\section*{Line widths and pooled variance in litho-etch-litho-etch patterning}

\subsection*{Statement}

Trench-tone litho-etch-litho-etch patterning forms two interleaved sets of parallel trenches. Each set has pitch $2p$, and together they have the final pitch $p$. The $x$ axis is perpendicular to the trenches. With integer $n$, the conventions are:

\begin{itemize}
\item First-set trenches have centres $2np$ and width $w_1$.
\item Second-set trenches have centres $(2n+1)p+d$ and width $w_2$.
\item The overlay error $d$ is the displacement of the second set relative to the first, positive towards $+x$.
\item A line is the material left between neighbouring trenches. The line $L_+$ lies to the right of a first-set trench, and $L_-$ lies to the right of a second-set trench.
\item Every width is a signed distance from a left edge to a right edge. A negative $L_\pm$ means that two trenches overlap.
\end{itemize}

The two line widths are
\begin{equation}
L_+=p+d-\frac{w_1+w_2}{2},\qquad
L_-=p-d-\frac{w_1+w_2}{2}.
\label{eq:widths}
\end{equation}

Write $w_i=\bar w_i+e_i$, where $\bar w_i$ is the mean. Let $d$, $e_1$ and $e_2$ be independent, with zero means and finite variances $\sigma_d^2$, $\sigma_1^2$ and $\sigma_2^2$. The pooled variance is the variance of the width of a line drawn with equal probability from the two kinds:
\begin{equation}
\sigma_P^2=\frac12\,\mathrm{E}\left[(L_+-m)^2+(L_--m)^2\right],
\qquad m=\frac12\,\mathrm{E}[L_++L_-].
\label{eq:def}
\end{equation}
Its value is
\begin{equation}
\sigma_P^2=\sigma_d^2+\frac{\sigma_1^2+\sigma_2^2}{4}.
\label{eq:main}
\end{equation}

Overlay variance enters with weight 1, and each trench-width variance enters with weight $1/4$.

In line tone the two exposures define lines instead of trenches. If $w_1$ and $w_2$ denote the widths of these lines, the intervals left between them are spaces. Equations (\ref{eq:widths}) to (\ref{eq:main}) then hold with $L_\pm$ read as the widths of the spaces, because the geometry involves the positions of the intervals and not the material inside them.

\subsection*{Extended form and inversion}

Let the overlay have a mean $\delta=\mathrm{E}[d]$, and let the two width errors have covariance $C=\mathrm{E}[e_1e_2]$. The first derivation below gives
\begin{equation}
\sigma_P^2=\sigma_d^2+\delta^2+\frac{\sigma_1^2+\sigma_2^2+2C}{4},
\label{eq:ext}
\end{equation}
where $\sigma_d^2$ is the variance of $d$ about $\delta$.

Adding and subtracting the two parts of (\ref{eq:widths}) gives
\begin{equation}
d=\frac{L_+-L_-}{2},\qquad w_1+w_2=2p-L_+-L_-.
\label{eq:inverse}
\end{equation}
The difference between neighbouring lines therefore determines the overlay error, and their sum determines the total trench width.

\subsection*{Copper trenches at 64 nm final pitch}

The three-sigma overlay between the two exposures is 3 nm, so $\sigma_d=1$ nm. The model assumes a mean width of 32 nm for both trench sets. It also assumes three-sigma width errors of 2 nm for the first set and 3 nm for the second. Copper is taken to fill each trench from edge to edge. The copper widths are then $w_1$ and $w_2$, which do not contain $d$, and $L_\pm$ are the widths of the dielectric between the copper wires.

The results for the model are:

\begin{center}
\begin{tabular}{ll}
Quantity & Value \\
\hline
mean dielectric line width $m$ & 32 nm \\
overlay term $\sigma_d^2$ & 1 nm$^2$ \\
width term $(\sigma_1^2+\sigma_2^2)/4$ & 0.361 nm$^2$ \\
pooled standard deviation $\sigma_P$ & 1.17 nm \\
pooled three-sigma value $3\sigma_P$ & 3.50 nm \\
overlay share $\sigma_d^2/\sigma_P^2$ & 0.735 \\
\end{tabular}
\end{center}

Overlay supplies more than half of the pooled variance in this model. For a single realization with $d=+3$ nm and both trench widths at their means, (\ref{eq:widths}) gives $L_+=35$ nm and $L_-=29$ nm.

The reference for the overlay figure matters. Suppose that each exposure is aligned to the same earlier layer, with independent zero-mean displacements $r_1$ and $r_2$. Then $d=r_2-r_1$ and $\sigma_d^2=\mathrm{var}(r_1)+\mathrm{var}(r_2)$. If 3 nm were the three-sigma value of each displacement, the pooled three-sigma line width would become 4.61 nm.

\subsection*{First derivation: edge positions and mean squares}

\paragraph{Widths.}
Take the first-set trench centred at $0$, the second-set trench centred at $p+d$, and the next first-set trench centred at $2p$. The four edges that bound the two lines are
\begin{equation}
x_1=\frac{w_1}{2},\quad
x_2=p+d-\frac{w_2}{2},\quad
x_3=p+d+\frac{w_2}{2},\quad
x_4=2p-\frac{w_1}{2}.
\label{eq:edges}
\end{equation}
The line $L_+$ extends from $x_1$ to $x_2$, and the line $L_-$ extends from $x_3$ to $x_4$. The differences $x_2-x_1$ and $x_4-x_3$ are the two expressions in (\ref{eq:widths}).

\paragraph{Variance.}
The overlay error cancels in the sum $L_++L_-$, so (\ref{eq:def}) gives
\begin{equation}
m=p-\frac{\bar w_1+\bar w_2}{2}.
\label{eq:mean}
\end{equation}
Define $s=(e_1+e_2)/2$. The deviations from $m$ are
\begin{equation}
L_+-m=d-s,\qquad L_--m=-d-s.
\label{eq:dev}
\end{equation}
Half the sum of their squares is
\begin{equation}
\frac12\left[(d-s)^2+(d+s)^2\right]=d^2+s^2.
\label{eq:squares}
\end{equation}
The product $ds$ has cancelled before any average is taken. The averages of the remaining terms are
\begin{equation}
\mathrm{E}[d^2]=\sigma_d^2+\delta^2,\qquad
\mathrm{E}[s^2]=\frac{\sigma_1^2+\sigma_2^2+2C}{4}.
\label{eq:averages}
\end{equation}
Their sum is (\ref{eq:ext}). Zero mean overlay gives $\delta=0$, and independent width errors give $C=0$. The result is then (\ref{eq:main}).

\paragraph{Covariance of neighbouring lines.}
For independent zero-mean errors, the product of the deviations in (\ref{eq:dev}) is $s^2-d^2$, so
\begin{equation}
\mathrm{cov}(L_+,L_-)=\frac{\sigma_1^2+\sigma_2^2}{4}-\sigma_d^2.
\label{eq:cov}
\end{equation}
Each line separately has variance $\sigma_P^2$ under the same premises. In the copper-trench model the correlation coefficient is therefore $-0.469$. Its negative sign expresses the opposite responses of the two lines to $d$.

\subsection*{Second derivation: symmetry and characteristic functions}

\paragraph{Widths.}
One double period of length $2p$ contains one trench of each set and one line of each kind. Its length is the sum of the four widths:
\begin{equation}
L_++L_-=2p-w_1-w_2.
\label{eq:length}
\end{equation}
At $d=0$, reflection about the centre of a second-set trench maps the pattern onto itself, because the neighbouring first-set trenches have equal widths and lie at equal distances $p$. The reflection exchanges the two kinds of line, so their widths are equal. By (\ref{eq:length}), each is $p-(w_1+w_2)/2$.

Now displace the second set rigidly by $d$ while the first set stays fixed. The right edge of $L_+$ moves by $d$, so $L_+$ gains $d$. The left edge of $L_-$ also moves by $d$, so $L_-$ loses $d$. This gives (\ref{eq:widths}).

\paragraph{Distribution of a randomly chosen line.}
Let $J$ equal $+1$ or $-1$ with probability $1/2$ each, independently of the errors. The width of a randomly chosen line is
\begin{equation}
L=p+Jd-\frac{w_1+w_2}{2}.
\label{eq:random}
\end{equation}
For a random variable $X$ and real $k$, define the characteristic function $\varphi_X(k)=\mathrm{E}[e^{ikX}]$. Independence of $d$, $w_1$ and $w_2$ turns the average of the exponential into a product:
\begin{equation}
\varphi_L(k)=e^{ikp}\,
\varphi_{w_1}\!\left(-\frac{k}{2}\right)
\varphi_{w_2}\!\left(-\frac{k}{2}\right)
\frac{\varphi_d(k)+\varphi_d(-k)}{2}.
\label{eq:phi}
\end{equation}

\paragraph{Variance.}
Finite second moments permit an expansion to order $k^2$ about $k=0$. For each trench width,
\begin{equation}
\ln\varphi_{w_i}\!\left(-\frac{k}{2}\right)
=-\frac{ik\bar w_i}{2}-\frac{k^2\sigma_i^2}{8}+o(k^2).
\label{eq:logwidth}
\end{equation}
In the last factor of (\ref{eq:phi}) the terms linear in $k$ cancel:
\begin{equation}
\ln\frac{\varphi_d(k)+\varphi_d(-k)}{2}
=-\frac{k^2}{2}\,\mathrm{E}[d^2]+o(k^2).
\label{eq:logoverlay}
\end{equation}
The logarithm of (\ref{eq:phi}) is therefore
\begin{equation}
\ln\varphi_L(k)=ik\left(p-\frac{\bar w_1+\bar w_2}{2}\right)
-\frac{k^2}{2}\left(\mathrm{E}[d^2]+\frac{\sigma_1^2+\sigma_2^2}{4}\right)+o(k^2).
\label{eq:cumulants}
\end{equation}
The coefficient of $ik$ is the mean of $L$, and the coefficient of $-k^2/2$ is its variance. For zero-mean overlay, $\mathrm{E}[d^2]=\sigma_d^2$, and the variance is (\ref{eq:main}).

\paragraph{Effect of an overlay offset on the distribution.}
Let the three errors be independent and Gaussian, and let the overlay have mean $\delta$. Each kind of line then has a Gaussian distribution with variance $\sigma^2=\sigma_d^2+(\sigma_1^2+\sigma_2^2)/4$. The two distributions are centred at $m+\delta$ and $m-\delta$. With $u=L-m$, the pooled density is
\begin{equation}
f(u)=\frac{1}{2\sigma\sqrt{2\pi}}
\left[e^{-(u-\delta)^2/(2\sigma^2)}+e^{-(u+\delta)^2/(2\sigma^2)}\right].
\label{eq:density}
\end{equation}
Its first derivative vanishes at $u=0$ by symmetry, and its second derivative there is
\begin{equation}
f''(0)=\frac{\delta^2-\sigma^2}{\sigma^4}\,
\frac{e^{-\delta^2/(2\sigma^2)}}{\sigma\sqrt{2\pi}}.
\label{eq:curvature}
\end{equation}
For $|\delta|>\sigma$ the centre is a local minimum. Since $f$ tends to zero at large $|u|$, it has a maximum on each side of the centre.

In the copper-trench model $\sigma=1.17$ nm. An assumed offset of 2 nm exceeds this value and splits the pooled distribution. By (\ref{eq:ext}), the pooled standard deviation rises to 2.32 nm.

The plot below shows the density (\ref{eq:density}) without an offset and for offsets $\delta$ of 1 nm and 2 nm, with $\sigma$ fixed at 1.17 nm. The smaller offset, which lies below $\sigma$, only lowers and broadens the single maximum. The larger one leaves a minimum at the centre, between two separate maxima.

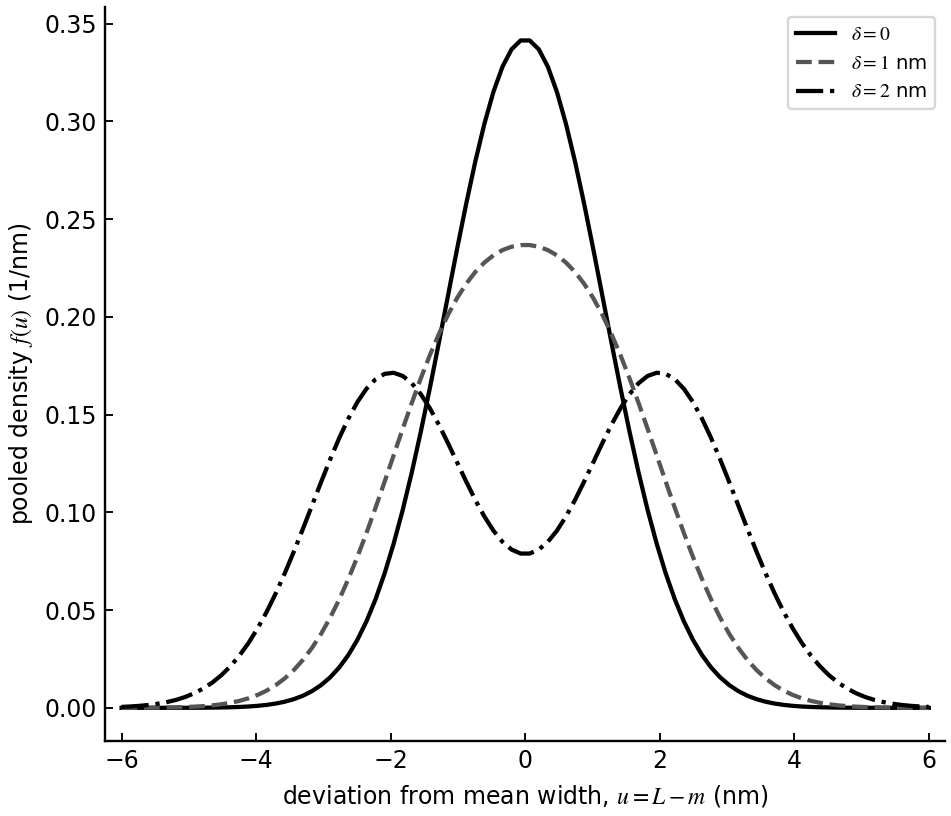

\subsection*{What each route assumes}

Both routes assume straight, parallel trenches and a final pitch $p$ without error. They assign the same width $w_1$ to the two first-set trenches that bound a pair of lines. Width errors move the two edges of a trench by equal and opposite amounts, so that its centre stays in place. Both kinds of line have equal weight in the pool.

The first route uses finite second moments. To reach (\ref{eq:main}) it needs $\mathrm{E}[d]=0$ and $\mathrm{E}[e_1e_2]=0$. It does not need independence between overlay and trench width, because their product cancels in (\ref{eq:squares}). It needs no particular form of the error distributions.

The second route uses mirror symmetry at $d=0$ and a rigid displacement of the second set. Its factorization (\ref{eq:phi}) uses the joint independence of $d$, $w_1$ and $w_2$, which is a stronger premise than the first route needs. Its expansion uses finite second moments, and its last step uses $\mathrm{E}[d]=0$. In return, (\ref{eq:phi}) determines the whole distribution of the pooled line width. Gaussian errors are assumed for (\ref{eq:density}) and (\ref{eq:curvature}), but not for the variance.